# Error bound of pivoted Cholesky decomposition: a water dimer with one-centre pivots

## Problem

In a basis of $N$ real functions $g_a$, Coulomb and exchange operators are assembled from the two-electron integrals

$$V_{ij}=(ab|cd)=(\rho_i|\rho_j)=\kappa\iint\frac{\rho_i(\mathbf r)\,\rho_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

Here $\rho_i=g_ag_b$, $\rho_j=g_cg_d$, and $\kappa=e^2/4\pi\varepsilon_0$ = 14.40 eV Å. The indices $i,j$ run over the $P=N(N+1)/2$ unordered pairs. Pivoted Cholesky decomposition approximates $V$ from $M$ selected columns, the pivots. Under the **one-centre restriction**, a pivot must be a product of two functions on the same atom.

Model a water dimer in a process gas by the three atoms of its hydrogen bond, O–H···O, placed on the $z$ axis. Each carries one normalised Gaussian,

$$g_a(\mathbf r)=(2\alpha_a/\pi)^{3/4}\,e^{-\alpha_a|\mathbf r-z_a\hat{\mathbf z}|^2}.$$

The other three hydrogen atoms carry no function, so $N=3$ and $P=6$. The positions and exponents below are assumed, and the results belong to this model.

| Atom | $z_a$ (Å) | $\alpha_a$ (Å⁻²) |
|---|---|---|
| A, donor oxygen | 0 | 2.0 |
| B, bridging hydrogen | 1.0 | 1.0 |
| C, acceptor oxygen | 3.0 | 2.0 |

At each step, choose the allowed pair with the largest remaining diagonal element, breaking ties alphabetically. Stop when no allowed diagonal exceeds the tolerance $\tau$ = 50 meV.

1. Derive a bound on the error of every integral after $M$ pivots.
2. Show that the decomposition equals a fit in the Coulomb metric.
3. Decompose the dimer's matrix with one-centre pivots. Does every integral meet $\tau$?
4. Lift the restriction and finish the decomposition.
5. Count the cost, and evaluate it for a larger job with $N$ = 1000 and $M$ = 5000.

## Solution

### 1. The bound

For a real vector $x$, form the density $f=\sum_i x_i\rho_i$ with Fourier transform $\hat f$. The Coulomb kernel transforms to $4\pi/k^2$, so

$$x^{\mathsf T}Vx=\kappa\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\hat f(\mathbf k)|^2\ge0 .$$

Thus $V$ is positive semidefinite. Start from the residual $R^{(0)}=V$. At step $m$, take a pivot $s$ with $R^{(m-1)}_{ss}>0$ and set

$$L^{(m)}_i=\frac{R^{(m-1)}_{is}}{\sqrt{R^{(m-1)}_{ss}}},\qquad R^{(m)}_{ij}=R^{(m-1)}_{ij}-L^{(m)}_iL^{(m)}_j. \tag{1}$$

After $M$ steps, the approximation is $\tilde V_{ij}=\sum_{m=1}^M L^{(m)}_iL^{(m)}_j$ and its error is $R^{(M)}=V-\tilde V$. Equation (1) sets row and column $s$ to zero, and rows that were already zero stay zero.

To see that each step preserves semidefiniteness, write $R$ for the old residual and $R'$ for the new one. With the unit vector $e_s$, define $y=x-e_s(Rx)_s/R_{ss}$ for any $x$. Then

$$x^{\mathsf T}R'x=x^{\mathsf T}Rx-\frac{(Rx)_s^2}{R_{ss}}=y^{\mathsf T}Ry\ge0 .$$

By induction, every residual is positive semidefinite. Its diagonal elements $d_i=R^{(M)}_{ii}$ and its $2\times2$ principal minors $d_id_j-(R^{(M)}_{ij})^2$ are therefore non-negative, which gives

$$\boxed{\;|V_{ij}-\tilde V_{ij}|\le\sqrt{d_id_j}\le\delta,\qquad \delta=\max_{\text{all pairs }i}d_i\;} \tag{2}$$

The largest error equals $\delta$, because $\delta$ is itself an element of the residual. The proof assumes positive pivots and arithmetic without rounding. It does not use the rule for choosing pivots, so it holds under the one-centre restriction, provided that the maximum includes the two-centre pairs.

### 2. Equivalence to Coulomb-metric fitting

Let $K$ be the set of pivots, $V_{:K}$ the matrix of their columns, and $G=V_{KK}$ their $M\times M$ block. The Cholesky vectors restricted to $K$ form a triangular factor of $G$. Hence $\det G$ is the product of the positive pivot diagonals, and $G$ is invertible.

By (1), each $L^{(m)}$ is a linear combination of pivot columns, so $\tilde V=V_{:K}XV_{K:}$ for some matrix $X$. The residual vanishes on the pivot block, so $GXG=G$ and $X=G^{-1}$. Therefore

$$R^{(M)}=V-V_{:K}\,G^{-1}V_{K:}, \tag{3}$$

whose non-pivot block is the Schur complement of $G$.

Now fit each product with the pivot products as auxiliary basis, $\tilde\rho_i=\sum_{s\in K}c_{si}\rho_s$. The Coulomb norm of the misfit is

$$(\rho_i-\tilde\rho_i|\rho_i-\tilde\rho_i)=V_{ii}-2c_i^{\mathsf T}V_{Ki}+c_i^{\mathsf T}Gc_i .$$

It is smallest when $Gc_i=V_{Ki}$. With these coefficients,

$$(\tilde\rho_i|\tilde\rho_j)=V_{iK}G^{-1}V_{Kj}=\tilde V_{ij},\qquad d_i=V_{ii}-c_i^{\mathsf T}V_{Ki}. \tag{4}$$

The fit and the decomposition give the same integrals, and $d_i$ is the smallest misfit that the pivot products can achieve for $\rho_i$.

### 3. The dimer with one-centre pivots

Completing the square turns each product into a single Gaussian,

$$\rho_i=S_i\,(p_i/\pi)^{3/2}e^{-p_i|\mathbf r-Z_i\hat{\mathbf z}|^2},\qquad p_i=\alpha_a+\alpha_b,$$

$$Z_i=\frac{\alpha_az_a+\alpha_bz_b}{p_i},\qquad S_i=\left(\frac{2\sqrt{\alpha_a\alpha_b}}{p_i}\right)^{3/2}e^{-\alpha_a\alpha_b(z_a-z_b)^2/p_i}.$$

| Pair | $p_i$ (Å⁻²) | $Z_i$ (Å) | $S_i$ |
|---|---|---|---|
| AA | 4 | 0 | 1 |
| BB | 2 | 1 | 1 |
| CC | 4 | 3 | 1 |
| AB | 3 | 0.333 | 0.470 |
| BC | 3 | 2.33 | 0.0636 |
| AC | 4 | 1.50 | 1.23 × 10⁻⁴ |

The transform of $\rho_i$ is $S_ie^{-k^2/4p_i-\mathrm i k_zZ_i}$. With $\mu=p_ip_j/(p_i+p_j)$ and $D=|Z_i-Z_j|$, integration over the directions of $\mathbf k$ gives

$$V_{ij}=\frac{2\kappa}{\pi}S_iS_j\int_0^\infty e^{-k^2/4\mu}\,\frac{\sin kD}{kD}\,dk=\kappa S_iS_j\,\frac{\operatorname{erf}(\sqrt\mu\,D)}{D}.$$

The limit $D\to0$ gives the diagonal, $V_{ii}=\kappa S_i^2\sqrt{2p_i/\pi}$. With $\kappa$ in eV Å and lengths in Å, the integrals are in eV and the Cholesky vectors in $\mathrm{eV}^{1/2}$.

AA and CC tie at the start, so AA is the first pivot. Equation (1) then selects CC and BB. The table lists the remaining diagonals $d_i$ in eV; its last column belongs to part 4.

| Pair | Start | After AA | After CC | After BB | After AB |
|---|---|---|---|---|---|
| AA | 23.0 | 0 | 0 | 0 | 0 |
| BB | 16.2 | 8.98 | 8.06 | 0 | 0 |
| CC | 23.0 | 22.0 | 0 | 0 | 0 |
| AB | 4.40 | 0.552 | 0.537 | 0.184 | 0 |
| BC | 0.0805 | 0.0738 | 0.0289 | 0.0219 | 0.0196 |
| AC | 3.50 × 10⁻⁷ | 2.89 × 10⁻⁷ | 2.49 × 10⁻⁷ | 6.29 × 10⁻⁸ | 3.61 × 10⁻⁸ |

After three pivots, every one-centre diagonal is zero and the restricted algorithm stops. The largest remaining diagonal belongs to the O–H bond product AB. Subtracting the three squared Cholesky elements from its initial value gives

$\delta=d_{AB}$ = (4.3961 − 3.8443 − 0.0150 − 0.3524) eV = **184 meV**.

This is 3.7 times the tolerance, so the integral $(AB|AB)$ fails it. The bound (2) still holds. For example, the residual of $(AB|BC)$ is −20.8 meV, and its magnitude lies below $\sqrt{d_{AB}d_{BC}}$ = 63.6 meV, which lies below $\delta$.

The fit provides a check. The integrals of AB with AA, BB and CC are 9.399, 7.089 and 2.538 eV. Solving $Gc=V_{K,AB}$ gives the dimensionless coefficients 0.2949, 0.2091 and −0.01659. Equation (4) then returns $d_{AB}$ = 184 meV.

This misfit is already the minimum over all one-centre products of the basis. Lowering $\tau$ under the restriction therefore cannot reduce it: the stopping test controls the allowed diagonals, whereas the error is set by all diagonals.

### 4. Lifting the restriction

With all pairs allowed, AB becomes the fourth pivot. The largest diagonal left is that of BC:

$$d_{BC}^{\text{new}}=d_{BC}-\frac{\big(R^{(3)}_{AB,BC}\big)^2}{d_{AB}} .$$

Numerically, $\delta$ = 21.95 meV − 2.35 meV = **19.6 meV**.

This is below $\tau$, so the algorithm stops at $M=4$. By (2), all 21 distinct integrals now meet the tolerance, and no off-diagonal error has to be inspected to establish it.

The one-centre error $\delta=d_{AB}$ stays above the tolerance over the whole plotted range of the hydrogen position $z_B$, with the exponents and $z_C$ = 3.0 Å held fixed. The fourth pivot removes $d_{AB}$ but lowers $d_{BC}$ only a little. That suffices at the assumed $z_B$ = 1.0 Å, but as the hydrogen moves towards the middle of the bond, $d_{BC}$ rises above $\tau$ and BC is needed as a fifth pivot.

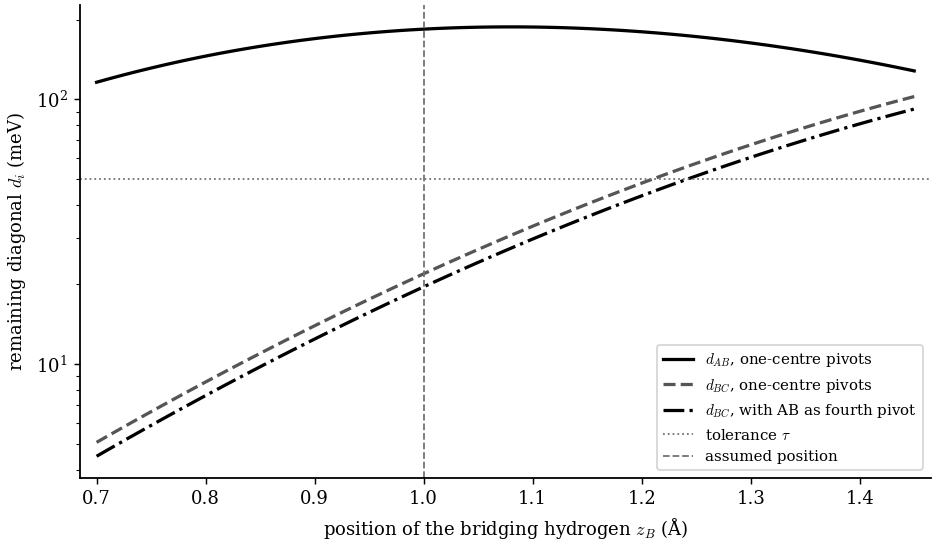

### 5. Cost

The full residual need not be stored. Step $m$ rebuilds the pivot column from

$$R^{(m-1)}_{is}=V_{is}-\sum_{n=1}^{m-1}L^{(n)}_iL^{(n)}_s ,$$

which takes $P(m-1)$ multiply-adds when all pairs are kept. Updating the diagonal takes another $P$. The total is

$$\sum_{m=1}^{M}Pm=\frac{N(N+1)\,M(M+1)}{4}=O(N^2M^2).$$

The pivot searches and divisions add $O(PM)$ operations. The diagonal and the pivot columns require at most $P(M+1)$ integrals, and the vectors occupy $PM$ numbers.

For the larger job, the count is **6.26 × 10¹² multiply-adds**. The vectors hold 2.50 × 10⁹ numbers, against $P(P+1)/2$ = 1.25 × 10¹¹ distinct integrals, a reduction by a factor of 50.1. Doubling both $N$ and $M$ multiplies the leading term of the work by 16 and that of the storage by 8.